You need configurations from the top of a barrier as starting points for short trajectories. They are harvested where a monitored coordinate $s$ equals zero, and they are useful only if their committor $q$, the probability of reaching the product well before the reactant well, clusters around 1/2. Your present coordinate is misaligned by 30°. How far must you rotate it?

**The system.** The test case is a two-dimensional model with overdamped, isotropic motion at 300 K. Along $u$ there is a double well with minima at ±1 Å and a barrier $B=0.30$ eV. Across it, along $v$, there is a harmonic spring of stiffness $k$. The coordinate is $s=u\cos\theta+v\sin\theta$, so $\theta=0$ would be perfect alignment.

**The requirements.**

- Between the wells, the committor density on $s=0$ must have a single peak, at $q=1/2$.
- The nominal stiffness is 0.50 eV/Å², but it may be as low as 0.40.
- The angle you set may be wrong by 1° either way.
- Candidates are 10°, 15°, 20°, 25° and 30°. Take the largest that passes, because each further rotation needs more committor data.

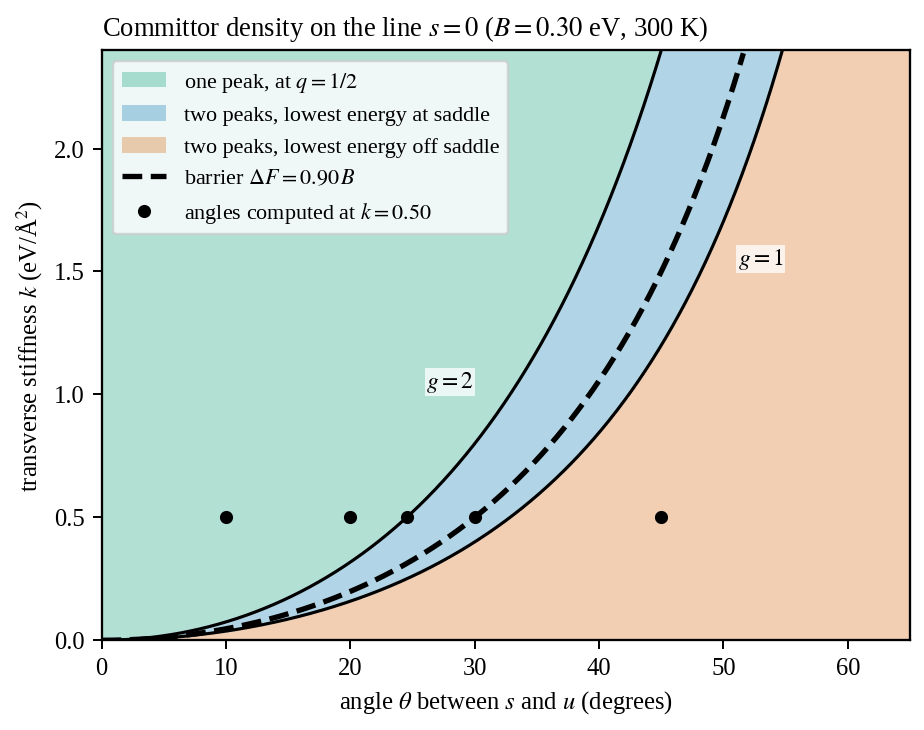

**What the settings do.** On the line $s=0$, moving by $u$ forces a sideways displacement $v=-u\cot\theta$. The spring energy therefore rises as $\tfrac12 k\cot^2\theta\,u^2$, while near the saddle the barrier falls as $\tfrac12\kappa u^2$, with $\kappa=1.2$ eV/Å². The ratio of the two curvatures is

$$g=\frac{k\cot^2\theta}{\kappa}.$$

If $g>1$, the spring wins and the lowest energy on the line is at the saddle. That is still not enough. The committor changes fastest at the barrier top, so equal steps in $u$ cover less and less of $q$ on the way down, and configurations on the flanks are crowded into narrow intervals of $q$. This crowding contributes a second factor $e^{\kappa u^2/2k_BT}$ near the saddle. The spring has to outweigh the barrier curvature twice, which puts the edge of the green region at $g=2$.

**Choosing the angle.** Start with the dots at $k=0.50$. The third one sits on the green edge, and 25° lies just to its right, so that candidate fails even at nominal stiffness.

Now drop to $k=0.40$ and follow that level to the same edge. The crossing is the largest true angle you can accept. Subtract 1° for the alignment error, and the largest candidate still allowed is **20°**.

**The margin.** The worst corner is a true angle of 21° with $k=0.40$. Directly below it, the green edge lies at

$$k=2\kappa\tan^2 21^\circ\approx0.35\ \text{eV/Å}^2,$$

so about 0.05 eV/Å² of stiffness is left in reserve. At the nominal point, 95% of the harvested configurations have $0.1<q<0.9$, compared with 56% for the old coordinate at 30°.

**Why not tune on the barrier height?** Suppose you had accepted any coordinate whose free-energy barrier $\Delta F$ reached 90% of $B$. Find the dashed line and note the colour on both sides of it. The rule would have passed the 30° coordinate, whose committor density has two peaks. Rotating from 30° to 20° raises the barrier only from 0.271 to 0.289 eV, yet it turns a committor histogram that is lowest at 1/2 into one that is highest there. Barrier height is a weak signal for this purpose.

**Checking the choice.** Harvest configurations at $s=0$ with their equilibrium weights, launch $N$ trajectories from each, and histogram the fraction that reach the product well first. The counting error is $\sqrt{q(1-q)/N}$. At $q=1/2$ it is 0.16 for $N=10$, wider than one bin of a ten-bin histogram. Use $N=100$, which brings it down to 0.05, half a bin.

**If 20° is out of reach,** look for a system with a stiffer transverse mode. Along the green edge $\tan\theta$ grows as $\sqrt{k}$, so four times the stiffness doubles the tolerated $\tan\theta$. Compare the edge at $k=0.5$ and $k=2.0$ to see how many degrees that buys.